# Steady Townsend coefficient from pulsed-swarm data: limits and scaling

**Premises and conventions.** Electrons drift along $+x$ in a uniform field. Their density $n(x,t)$, integrated over the transverse plane, has no side losses and obeys

$$\frac{\partial n}{\partial t}=Rn-W\frac{\partial n}{\partial x}+D\frac{\partial^2 n}{\partial x^2},\qquad W>0,\quad D>0 .$$

Here $R$ is the ionisation frequency minus the attachment frequency, $W$ the velocity of the centre of mass of a pulse, and $D$ half the growth rate of its variance along the field. All three are constant in $x$ and $t$. Gradients above second order are dropped, which defines the model. The steady Townsend coefficient $\alpha$ is defined by $n\propto e^{\alpha x}$ downstream of a steady source, so it counts net growth.

## Part (a): the steady coefficient

**Question.** Find $\alpha$ and justify the choice of root.

**Solution.** Inserting $n\propto e^{\alpha x}$ with $\partial n/\partial t=0$ gives

$$D\alpha^2-W\alpha+R=0,\qquad \alpha_\pm=\frac{W}{2D}\pm\sqrt{\left(\frac{W}{2D}\right)^2-\frac RD}.$$

The source selects the root. One electron released at $x=0$, $t=0$ produces

$$g(x,t)=\frac{1}{\sqrt{4\pi Dt}}\exp\left[Rt-\frac{(x-Wt)^2}{4Dt}\right].$$

A source that has released $S$ electrons per unit time since the distant past gives $n=S\int_0^\infty g\,dt$. Put $\xi=Wx/D$, $\tau=W^2t/D$ and

$$\delta=\frac{RD}{W^2},\qquad s=\sqrt{1-4\delta}.$$

For $a>0$ and $b\ge0$, $\int_0^\infty \tau^{-1/2}e^{-a\tau-b/\tau}d\tau=\sqrt{\pi/a}\,e^{-2\sqrt{ab}}$. With $a=s^2/4$ and $b=\xi^2/4$,

$$n=\frac{S}{Ws}\exp\left(\frac{\xi-s|\xi|}{2}\right),\qquad \delta<\frac14 .$$

Downstream, $\xi>0$, the exponent is $(1-s)\xi/2=\alpha_-x$. Upstream it is $(1+s)\xi/2=\alpha_+x$. Therefore

$$\boxed{\alpha=\frac{W}{2D}-\sqrt{\left(\frac{W}{2D}\right)^2-\frac RD}}$$

For $\delta\ge1/4$ the integral diverges at large $\tau$, because its integrand varies as $\tau^{-1/2}e^{(\delta-1/4)\tau}$. The unbounded stream then has no steady state. For $\delta>1/4$ a single pulse grows at every fixed $x$ with the late-time exponential rate $R-W^2/(4D)$.

## Part (b): dimensional analysis

**Question.** Reduce the result to one function of one variable, and find its scaling with gas density.

**Solution.** The four quantities $\alpha$, $R$, $W$ and $D$ contain two dimensions, length and time. Two dimensionless groups remain for $R\ne0$: $\alpha W/R$ and $\delta$. Rationalising the root gives

$$\alpha=\frac RW f(\delta),\qquad f(\delta)=\frac{2}{1+\sqrt{1-4\delta}} .$$

Since $f>0$, $\alpha$ and $R$ have the same sign and vanish together. The critical reduced field, defined by $R=0$, is thus the same for a pulse and for a steady stream.

Let $N$ be the gas density and $E$ the field. Take $R/N$, $W$ and $ND$ to be functions of $E/N$ at fixed gas temperature and composition. Then

$$\delta=\frac{(R/N)(ND)}{W^2},\qquad \frac{\alpha}{N}=\frac{R/N}{W}f(\delta)$$

depend on $E/N$ alone. Doubling $N$ at fixed $E/N$ doubles $\alpha$ and leaves $\delta$ unchanged.

## Part (c): limits and leading corrections

**Question.** Expand $\alpha$ for weak diffusion, near the loss of the steady state, and for strong net attachment.

**Solution.**

**Weak diffusion, $|\delta|\ll1$.** The quadratic becomes $f=1+\delta f^2$. Iterating from $f=1$ gives

$$f=1+\delta+2\delta^2+5\delta^3+\dots,\qquad \alpha=\frac RW\left(1+\frac{RD}{W^2}+\dots\right).$$

The correction has a direct meaning: the quadratic also reads $R/\alpha=W-D\alpha$. For $R>0$ the density rises downstream, diffusion acts against the drift, and $\alpha$ exceeds $R/W$.

**Edge of the steady state, $\delta\to1/4$ from below.** Here $s\to0$ and

$$f=2(1-s+s^2-\dots),\qquad \alpha=\frac{W}{2D}(1-s).$$

The coefficient approaches $W/(2D)$, which equals $2R/W$ at the edge. The correction is a square root of the distance from the edge.

**Strong net attachment, $R=-K$ with $KD/W^2\gg1$.** Expanding the square root in $W^2/(KD)$ gives

$$\alpha=-\sqrt{\frac KD}+\frac{W}{2D}-\frac{W^2}{8D\sqrt{KD}}+\dots$$

The leading decay length $\sqrt{D/K}$ is set by diffusion and attachment; drift enters through the correction.

For **net ionisation**, varying one parameter with the other two fixed gives the following ends of the steady range.

| Varied | Lower end | Upper end |
|---|---|---|
| $R$ | $R\to0$: $\frac RW(1+\delta)$ | $R\to R_c=\frac{W^2}{4D}$: $\frac{W}{2D}\left(1-\sqrt{1-R/R_c}\right)$ |
| $D$ | $D\to0$: $\frac RW(1+\delta)$ | $D\to D_c=\frac{W^2}{4R}$: $\frac{2R}{W}\left(1-\sqrt{1-D/D_c}\right)$ |
| $W$ | $W\to W_c=2\sqrt{RD}$: $\sqrt{\frac RD}\left(1-\sqrt{2(W/W_c-1)}\right)$ | $W\to\infty$: $\frac RW(1+\delta)$ |

The entry at $W_c$ follows from $\alpha=\sqrt{R/D}\,\sqrt{(1-s)/(1+s)}$ and $W/W_c=(1-s^2)^{-1/2}\simeq1+s^2/2$.

For **net attachment** there is no upper bound on $K$ or $D$, and $W$ may tend to zero.

| Varied | Lower end | Upper end |
|---|---|---|
| $K$ | $K\to0$: $-\frac KW\left(1-\frac{KD}{W^2}\right)$ | $K\to\infty$: $-\sqrt{\frac KD}+\frac{W}{2D}$ |
| $D$ | $D\to0$: $-\frac KW\left(1-\frac{KD}{W^2}\right)$ | $D\to\infty$: $-\sqrt{\frac KD}+\frac{W}{2D}$ |
| $W$ | $W\to0$: $-\sqrt{\frac KD}+\frac{W}{2D}$ | $W\to\infty$: $-\frac KW\left(1-\frac{KD}{W^2}\right)$ |

## Part (d): local scaling exponents

**Question.** How does a small relative change of each coefficient alter $\alpha$?

**Solution.** Differentiate the quadratic and use $W-2D\alpha=Ws$:

$$\frac{\partial\ln|\alpha|}{\partial\ln|R|}=\frac{1+s}{2s},\qquad
\frac{\partial\ln|\alpha|}{\partial\ln W}=-\frac1s,\qquad
\frac{\partial\ln|\alpha|}{\partial\ln D}=\frac{1-s}{2s}.$$

| Regime | Exponent of $\lvert R\rvert$ | Exponent of $W$ | Exponent of $D$ |
|---|---|---|---|
| $s\to1$, weak diffusion | $1$ | $-1$ | $0$ |
| $s\to0$, edge | $1/(2s)$ | $-1/s$ | $1/(2s)$ |
| $s\to\infty$, strong attachment | $1/2$ | $0$ | $-1/2$ |

The three exponents sum to zero, as required by the dimension of time. The exponent of $W$ plus twice that of $D$ is $-1$, as required by the dimension of length. Near the edge, small relative errors in the pulsed data are amplified by factors proportional to $1/s$.

## Part (e): crossovers

**Question.** Locate the boundaries between the regimes.

**Solution.**

**1. A chosen relative correction.** Let $f=1+\eta$. From $f=1+\delta f^2$,

$$\delta_\eta=\frac{\eta}{(1+\eta)^2},\qquad -1<\eta<1 .$$

A correction $\eta=$ 0.1 is reached at $\delta_\eta=$ 0.0826.

**2. Weak diffusion against the edge.** Compare the two-term forms $1+\delta$ and $2(1-s)$. For $0<\delta<1/4$ both lie below $f$, since

$$f-1-\delta=\delta(f^2-1)>0,\qquad f-2(1-s)=\frac{2s^2}{1+s}>0 .$$

The larger form is therefore the closer one. They are equal when $s^2-8s+3=0$, whose root below 1 is $s=4-\sqrt{13}$. Hence

$$\delta_\times=2\sqrt{13}-7,$$

or 0.211. The first form is closer below this value, the second above it.

The plot below shows $f$ and both two-term forms against $s=\sqrt{1-4\delta}$ for net ionisation, from the edge of the steady state at $s=0$ to vanishing diffusion at $s=1$. Between these ends both forms lie below $f$, and they cross at $s=$ 0.394. The edge form is closer to the left of the crossing, the weak-diffusion form to the right.

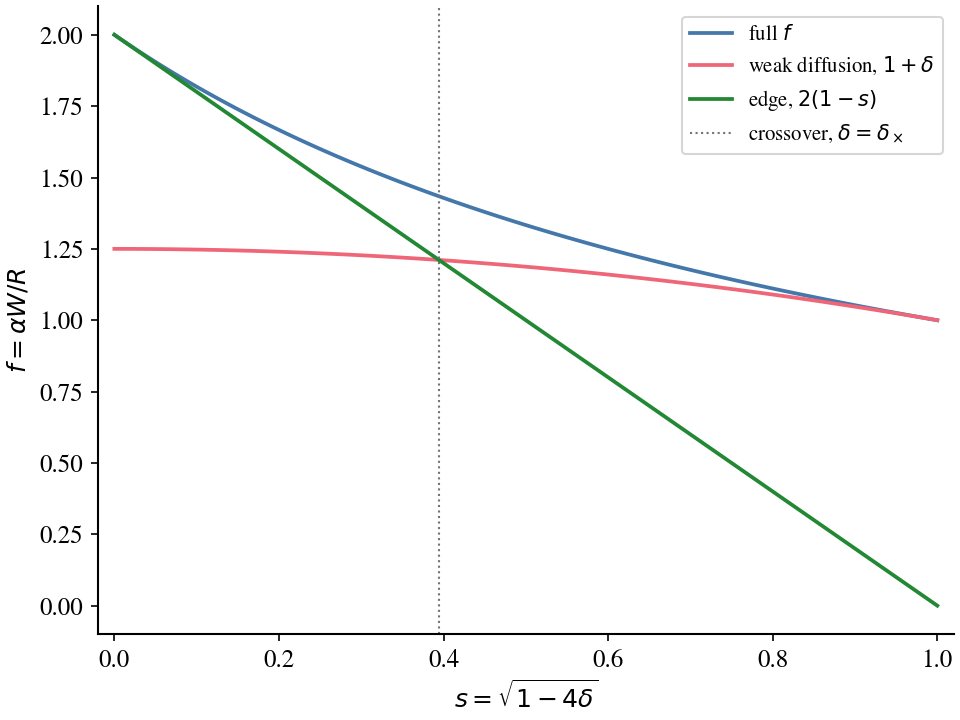

**3. Drift against diffusion under attachment.** The leading magnitudes $K/W$ and $\sqrt{K/D}$ meet at $KD/W^2=1$, or $\delta=-1$. There the full $|\alpha|$ is $2/(1+\sqrt5)$, or 0.618, times either estimate.

**4. Length of the stream.** Between two downstream planes a distance $d$ apart, the density is multiplied by $e^{\alpha d}$. Replacing $\alpha$ by $R/W$ changes this factor by $e$ when $d$ equals

$$d_*=\frac{1}{\alpha-R/W}\simeq\frac{W^3}{R^2D}\qquad(R>0,\ \delta\ll1).$$

Small $\delta$ thus ensures a small relative error in $\alpha$; a small relative error in the multiplication also requires $d\ll d_*$.

## Part (f): numbers above the critical field

**Question.** Evaluate the result for a model electron-attaching gas in the role of SF$_6$ at 500 Td, where $1\ \mathrm{Td}=10^{-21}\ \mathrm{V\,m^2}$.

**Data.** The pressure is 100 Pa, the gas temperature 300 K and the distance between the two downstream planes 5 cm. The model has these assumed coefficients at the stated reduced field:

- ionisation rate coefficient $k_i=$ 2 × 10⁻¹⁵ m³/s
- attachment rate coefficient $k_a=$ 8 × 10⁻¹⁶ m³/s
- drift velocity $W=$ 3 × 10⁵ m/s
- density times longitudinal diffusion coefficient $ND=$ 4 × 10²⁴ m⁻¹ s⁻¹

The model's $k_i-k_a$ is assumed to change from negative to positive at a single reduced field. Since $k_i>k_a$ here, the gas is above that critical field.

**Solution.** The ideal-gas law $N=p/(k_BT)$ gives $N=$ 2.41 × 10²² m⁻³ and $E=$ 1.21 × 10⁴ V/m. With $R=(k_i-k_a)N$ and $D=(ND)/N$:

| Quantity | Value |
|---|---|
| $R$ | 2.90 × 10⁷ s⁻¹ |
| $D$ | 166 m²/s |
| $\delta=RD/W^2$ | 0.0533 |
| $s$ | 0.887 |
| $R/W$ | 96.6 m⁻¹ |
| $(R/W)(1+\delta)$ | 102 m⁻¹ |
| $\alpha$, full root | 102 m⁻¹ |
| $\alpha/N$ | 4.24 × 10⁻²¹ m² |

The full root exceeds $R/W$ by 5.99 percent. The value of $\delta$ lies below the crossover $\delta_\eta$ for $\eta=$ 0.1, so the model is on the weak-diffusion side of that criterion.

The local exponents of $\alpha$ are 1.06 for $R$, −1.13 for $W$ and 0.0637 for $D$.

Over the stated distance the multiplication is 167 from the full root and 125 from $R/W$. The length at which the two differ by a factor $e$ is $d_*=$ 17.3 cm; its leading estimate $W^3/(R^2D)$ is 19.4 cm.

With $W$ and $ND$ held at their model values, the steady state is lost when the net rate coefficient $R/N$ reaches

$$\left(\frac RN\right)_c=\frac{W^2}{4ND},$$

which is 5.62 × 10⁻¹⁵ m³/s, or 4.69 times the model's value.

**Final answer.** For the assumed coefficients, $\alpha=$ 102 m⁻¹. At fixed $E/N$ this value scales in proportion to $N$, while its relative departure from $R/W$ is independent of $N$.